# Moment condition for a Pearson IV implant profile

## Statement

Let $f(x)$ be the probability density of the depth $x$ at which an implanted ion comes to rest. Depth increases into the target, and $f$ is normalised to one on the whole real line. Its mean is the projected range $R$ and its standard deviation is the straggle $\sigma$. With $z=(x-R)/\sigma$, the standardised moments are $M_n=\langle z^n\rangle$, so that $M_0=1$, $M_1=0$ and $M_2=1$. The skewness is $g=M_3$. The kurtosis is $b=M_4$, in the non-excess convention in which a Gaussian has $b=3$.

A Pearson type IV profile is

$$f(x)=K\,(1+y^2)^{-m}\,e^{\nu\arctan y},\qquad y=\frac{x-\lambda}{a}, \tag{1}$$

with $a>0$ and $\nu\neq0$. The substitution $y=\tan\theta$ gives the normalisation $1/K=a\int_{-\pi/2}^{\pi/2}\cos^{2m-2}\theta\;e^{\nu\theta}\,d\theta$. The tails fall as $|x|^{-2m}$, so $M_n$ exists when $2m>n+1$. We require $m>5/2$, which makes the kurtosis finite. The symmetric case $\nu=0$ is counted separately, as type VII.

**Moment condition.** Let $R$, $\sigma>0$, $g$ and $b$ belong to a probability distribution. A type IV profile with these four moments exists if and only if

$$0<g^2<32\quad\text{and}\quad b>b_+(g)=\frac{39g^2+48+6(g^2+4)^{3/2}}{32-g^2}. \tag{2}$$

For $g\ne0$, condition (2) is equivalent to the absence of a real root of the quadratic $Q$ in the Pearson equation

$$Q(z)\frac{df}{dz}=-(Az+B_1)f,\qquad Q(z)=B_0+B_1z+B_2z^2, \tag{3}$$

whose coefficients are

$$\begin{aligned}A&=10b-12g^2-18, & B_0&=4b-3g^2,\\ B_1&=g(b+3), & B_2&=2b-3g^2-6.\end{aligned} \tag{4}$$

**Inversion.** When (2) holds, the profile is unique. With $D=4B_0B_2-B_1^2$, its parameters are

$$m=\frac{A}{2B_2},\qquad \nu=\frac{2(m-1)B_1}{\sqrt D},\qquad a=\frac{\sigma\sqrt D}{2B_2},\qquad \lambda=R-\frac{\sigma B_1}{2B_2}. \tag{5}$$

Its maximum lies at $x_p=R-\sigma B_1/A=\lambda+a\nu/(2m)$.

**Errors.** Let the moments be estimated from $N$ independent ion histories of equal weight, drawn from (1) with $m>9/2$. To first order in the sampling fluctuations, the errors $(\delta R/\sigma,\ \delta\sigma/\sigma,\ \delta g,\ \delta b)$ have the covariance matrix

$$V=\frac1N\,TST^{\mathsf T},\qquad T=\begin{pmatrix}1&0&0&0\\0&\tfrac12&0&0\\-3&-\tfrac32g&1&0\\-4g&-2b&0&1\end{pmatrix}, \tag{6}$$

where $S_{jk}=M_{j+k}-M_jM_k$ for $j,k=1,\dots,4$. If the error of a quantity $q$ is a linear combination of these four errors with coefficient vector $\mathbf k$, its standard error is $s(q)=(\mathbf k^{\mathsf T}V\mathbf k)^{1/2}$.

## Data of the inverse problem

A Monte Carlo calculation of an implant into Si follows $N$ = 200000 independent ions to rest. It reports their mean depth and the central moments $\mu_n=N^{-1}\sum_i(x_i-R)^n$. The values below are made for the exercise and rounded as such output would be.

| Quantity | Value | Largest rounding error |
|---|---|---|
| $R$ (nm) | 297.0 | 0.05 |
| $\mu_2$ (nm²) | 1838 | 0.5 |
| $\mu_3$ (nm³) | 2.37 × 10⁴ | 50 |
| $\mu_4$ (nm⁴) | 1.149 × 10⁷ | 5000 |

The depth distribution is assumed to obey a Pearson equation. The problem is to decide whether it is of type IV, to infer $m$, $\nu$, $a$ and $\lambda$, and to find how well the data determine them. The parameters so obtained describe this model profile.

## Proof of the condition and the inversion

### The coefficients follow from the moments

Put $z_0=(\lambda-R)/\sigma$ and $w=a/\sigma$, so that $y=(z-z_0)/w$. The logarithmic derivative of (1) is

$$\frac{d\ln f}{dz}=\frac{-2m(z-z_0)+\nu w}{(z-z_0)^2+w^2}. \tag{7}$$

A type IV profile therefore obeys an equation $Qf'=-(Az+A_0)f$, in which $Q=B_0+B_1z+B_2z^2$ has no real root and the five coefficients are defined up to a common factor.

Multiply this equation by $z^n$ and integrate by parts. The boundary term $z^nQf$ behaves as $|z|^{n+2-2m}$ and vanishes when $2m>n+2$, which includes $n=0,1,2,3$. The result is

$$[A-(n+2)B_2]\,M_{n+1}=nB_0M_{n-1}+[(n+1)B_1-A_0]\,M_n .$$

For $n=0$, the value $M_1=0$ gives $A_0=B_1$. This is the form (3), and the recurrence becomes

$$[A-(n+2)B_2]\,M_{n+1}=n\,(B_0M_{n-1}+B_1M_n). \tag{8}$$

For $n=1,2,3$ it reads

$$A-3B_2=B_0,\qquad (A-4B_2)\,g=2B_1,\qquad (A-5B_2)\,b=3(B_0+gB_1).$$

Write $U=A-4B_2$ and $W=A-5B_2$, so that $B_2=U-W$ and $A=5U-4W$. The first two equations give $B_0=2U-W$ and $B_1=gU/2$. The third then becomes

$$3(g^2+4)\,U=2(b+3)\,W .$$

The coefficients are thus fixed up to their common factor. The choice $U=2(b+3)$, $W=3(g^2+4)$ yields (4), together with the identity

$$A-5B_2=3(g^2+4)>0. \tag{9}$$

### The sign of the discriminant

The quadratic $Q$ has a pair of non-real roots when $D>0$. Inserting (4) gives

$$D=(32-g^2)\,b^2-(78g^2+96)\,b+36g^4+63g^2 .$$

Since

$$(39g^2+48)^2-(32-g^2)(36g^4+63g^2)=36(g^2+4)^3,$$

this factorises, for $g^2\neq32$, as

$$D=(32-g^2)(b-b_+)(b-b_-),\qquad b_\pm=\frac{39g^2+48\pm6(g^2+4)^{3/2}}{32-g^2}. \tag{10}$$

The moments of a distribution are restricted by $\langle(z^2-gz-1)^2\rangle=b-g^2-1\ge0$. On the edge $b=1+g^2$ of this allowed region,

$$D=-(g^2+4)^3<0 .$$

For $g^2<32$, $D$ is a parabola in $b$ that opens upward and is negative at $b=1+g^2$. Hence $b_-<1+g^2<b_+$. No distribution has $b<b_-$, and in the allowed region $D>0$ is equivalent to $b>b_+$.

For $g^2\ge32$, $D$ decreases with $b$ for all $b>0$. It is negative at $b=1+g^2$ and so remains negative throughout the allowed region. Thus $D>0$ holds if and only if $g^2<32$ and $b>b_+$.

### The parameters

Let $D>0$. Because $B_0\ge4+g^2>0$ and $4B_0B_2>B_1^2$, the coefficient $B_2$ is positive. Completing the square gives

$$Q=B_2\left[(z-z_0)^2+w^2\right],\qquad z_0=-\frac{B_1}{2B_2},\qquad w=\frac{\sqrt D}{2B_2}.$$

Equation (3) now has the form (7), with

$$2m=\frac{A}{B_2},\qquad \nu w=-\frac{Az_0+B_1}{B_2}=\frac{(m-1)B_1}{B_2}.$$

These relations are (5). By (9),

$$m=\frac52+\frac{3(g^2+4)}{2B_2}>\frac52. \tag{11}$$

Since $m>1$ and $b+3>0$, the parameter $\nu$ has the sign of $g$ and vanishes with it. Every type IV profile therefore satisfies (2), and its moments fix its parameters uniquely. Setting the derivative to zero in (3) and in (7) gives the two expressions for $x_p$.

Conversely, let (2) hold and build (1) from (5). By (11), the averages $\langle z^n\rangle$ over this density exist up to $n=4$ and obey (8). The factors $A-(n+2)B_2$ are positive for $n=0,\dots,3$ by (9), so the recurrence determines these averages from $M_0=1$. The values $0,1,g,b$ solve it, and the density has the prescribed moments. This completes the proof.

## How errors in the data carry through

### From histories to moments

Form $z_i=(x_i-R)/\sigma$ with the true $R$ and $\sigma$, and define the fluctuations

$$u_k=\frac1N\sum_{i=1}^N z_i^k-M_k,\qquad k=1,\dots,4 .$$

They have zero mean. Terms from different histories are uncorrelated, so $\langle u_ju_k\rangle=S_{jk}/N$. The entry $S_{44}$ contains $M_8$, which is finite when $m>9/2$. As $A-9B_2=36+15g^2-8b$, this premise is the same as

$$b<\frac92+\frac{15}{8}g^2. \tag{12}$$

Under it, the moments $M_5$ to $M_8$ follow from (8) with $n=4,\dots,7$.

The sample mean is displaced by $\delta R=\sigma u_1$. Expanding the powers of $z_i-u_1$ gives the sample central moments, to first order, as

$$\frac{\mu_2}{\sigma^2}=1+u_2,\qquad \frac{\mu_3}{\sigma^3}=g+u_3-3u_1,\qquad \frac{\mu_4}{\sigma^4}=b+u_4-4gu_1 .$$

The estimates of straggle, skewness and kurtosis are $\mu_2^{1/2}$, $\mu_3/\mu_2^{3/2}$ and $\mu_4/\mu_2^2$. Their errors are

$$\frac{\delta\sigma}{\sigma}=\frac{u_2}{2},\qquad \delta g=u_3-\frac32gu_2-3u_1,\qquad \delta b=u_4-2bu_2-4gu_1 .$$

With $\delta R/\sigma=u_1$, these are the rows of $T$, which proves (6).

### From moments to the type

Define the margin $\Delta=b-b_+(g)$. Its error is

$$\delta\Delta=\delta b-b_+'\,\delta g,\qquad b_+'=\frac{2g\left[39+9\sqrt{g^2+4}+b_+\right]}{32-g^2}. \tag{13}$$

From $b_+(0)=3$ and (13), $b_+=3+\tfrac{15}{8}g^2+O(g^4)$. 

Rounding changes the tabulated $\mu_n$ directly. If $|\delta\mu_n|\le h_n$, the same linearisation bounds the change of the margin by

$$|\delta\Delta|\le\frac{h_4}{\sigma^4}+|b_+'|\,\frac{h_3}{\sigma^3}+\left|2b-\frac32gb_+'\right|\frac{h_2}{\sigma^2}. \tag{14}$$

### From moments to the parameters

Differentiating (4) and the definition of $D$ gives

$$\begin{aligned}\delta A&=10\,\delta b-24g\,\delta g, & \delta B_0&=4\,\delta b-6g\,\delta g,\\ \delta B_1&=g\,\delta b+(b+3)\,\delta g, & \delta B_2&=2\,\delta b-6g\,\delta g,\end{aligned}$$

$$\delta D=4(B_2\,\delta B_0+B_0\,\delta B_2)-2B_1\,\delta B_1 .$$

Equations (5) and (11) and the peak position then yield

$$\begin{aligned}\delta m&=\frac{3g\,\delta g-(m-\tfrac52)\,\delta B_2}{B_2},\\ \frac{\delta\nu}{\nu}&=\frac{\delta m}{m-1}+\frac{\delta B_1}{B_1}-\frac{\delta D}{2D},\\ \frac{\delta a}{a}&=\frac{\delta\sigma}{\sigma}+\frac{\delta D}{2D}-\frac{\delta B_2}{B_2},\\ \delta\lambda&=\delta R-(R-\lambda)\left(\frac{\delta\sigma}{\sigma}+\frac{\delta B_1}{B_1}-\frac{\delta B_2}{B_2}\right),\\ \delta x_p&=\delta R-(R-x_p)\left(\frac{\delta\sigma}{\sigma}+\frac{\delta B_1}{B_1}-\frac{\delta A}{A}\right).\end{aligned} \tag{15}$$

Each line supplies a vector $\mathbf k$ for use with (6). By (10), $\delta D/(2D)$ contains the term $\delta\Delta/(2\Delta)$. As the boundary $b=b_+$ is approached at fixed $g\neq0$, the relative sensitivities of $a$ and $\nu$ therefore grow as $1/\Delta$.

## Solution

**Type.** The data give $\sigma$ = 42.87 nm, $g$ = 0.301 and $b$ = 3.401. The threshold is $b_+$ = 3.170, and the margin $\Delta$ = 0.231 is positive. With $0<g^2<32$, condition (2) is met.

The threshold $b_+(g)$, the lower curve in the plot of kurtosis against skewness, rises from the Gaussian value 3 at $g=0$, so a skewed profile needs more than $b>3$ to be of type IV. The upper curve is the bound (12), and between the two lie the type IV profiles with finite $M_8$, to which the error formula (6) applies. The data point falls in this band, 0.231 above the threshold.

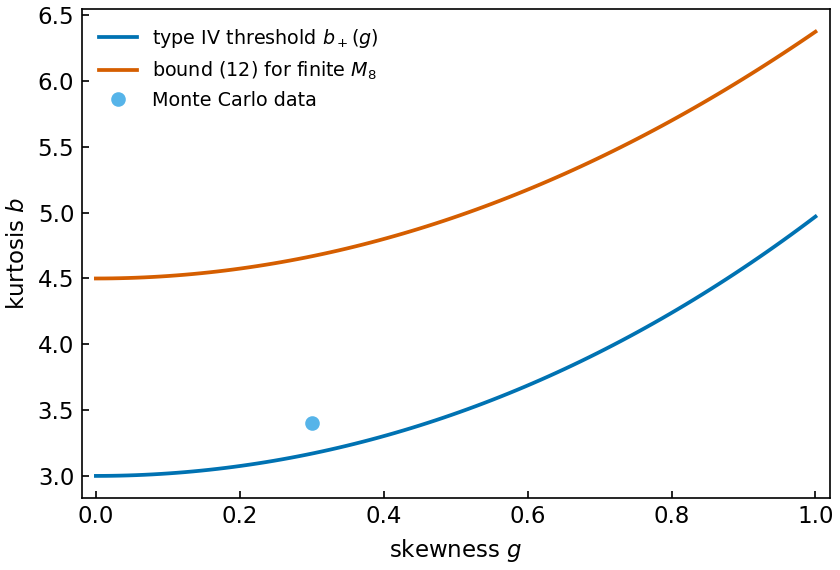

**Coefficients.** Equation (4) gives $A$ = 14.93, $B_0$ = 13.33, $B_1$ = 1.925 and $B_2$ = 0.531, so that $D$ = 24.6.

**Errors of the moments.** The kurtosis lies below the bound 4.67 set by (12), so (6) applies. It is evaluated with the moments of the inferred profile, for which (8) gives $M_5$ = 3.60, $M_6$ = 23.3, $M_7$ = 52.2 and $M_8$ = 284. The standard errors are $s(R)$ = 0.096 nm, $s(\sigma)$ = 0.074 nm, $s(g)$ = 0.0071 and $s(b)$ = 0.023. The errors of $g$ and $b$ have the correlation coefficient 0.66.

**Certainty of the type.** Equation (13) gives $s(\Delta)$ = 0.019, so the data lie 12.1 standard errors inside the type IV region. By (14), rounding shifts the margin by at most 0.0039, which is less than $s(\Delta)$. Because $s(\Delta)\propto N^{-1/2}$, the margin of this profile equals three standard errors at $N\,[3s(\Delta)/\Delta]^2$ = 1.2 × 10⁴ histories.

**Parameters.** Equations (5) and (15) give the following values and sampling errors.

| Parameter | Inferred value | Standard error |
|---|---|---|
| $m$ | 14.06 | 0.86 |
| $\nu$ | 10.1 | 1.0 |
| $a$ (nm) | 200.3 | 6.0 |
| $\lambda$ (nm) | 219.3 | 5.0 |
| $x_p$ (nm) | 291.5 | 0.15 |

The normalisation constant is $K$ = 0.00161 nm⁻¹. The inferred density places a fraction 6 × 10⁻¹¹ of its weight in front of the surface $x=0$.

The kurtosis is known to 0.69 %, but $B_2$ is the difference of the nearby numbers $2b$ and $3g^2+6$ and has a relative error of 7.5 %. This error enters (15), where $m$ acquires a relative error of 6.1 % and $\nu$ one of 9.9 %. The errors of $m$ and $\nu$ have the correlation coefficient 0.97. In the sum $x_p=\lambda+a\nu/(2m)$ the errors of the two terms largely cancel, and the data fix the depth of the peak more than ten times as closely as they fix $\lambda$.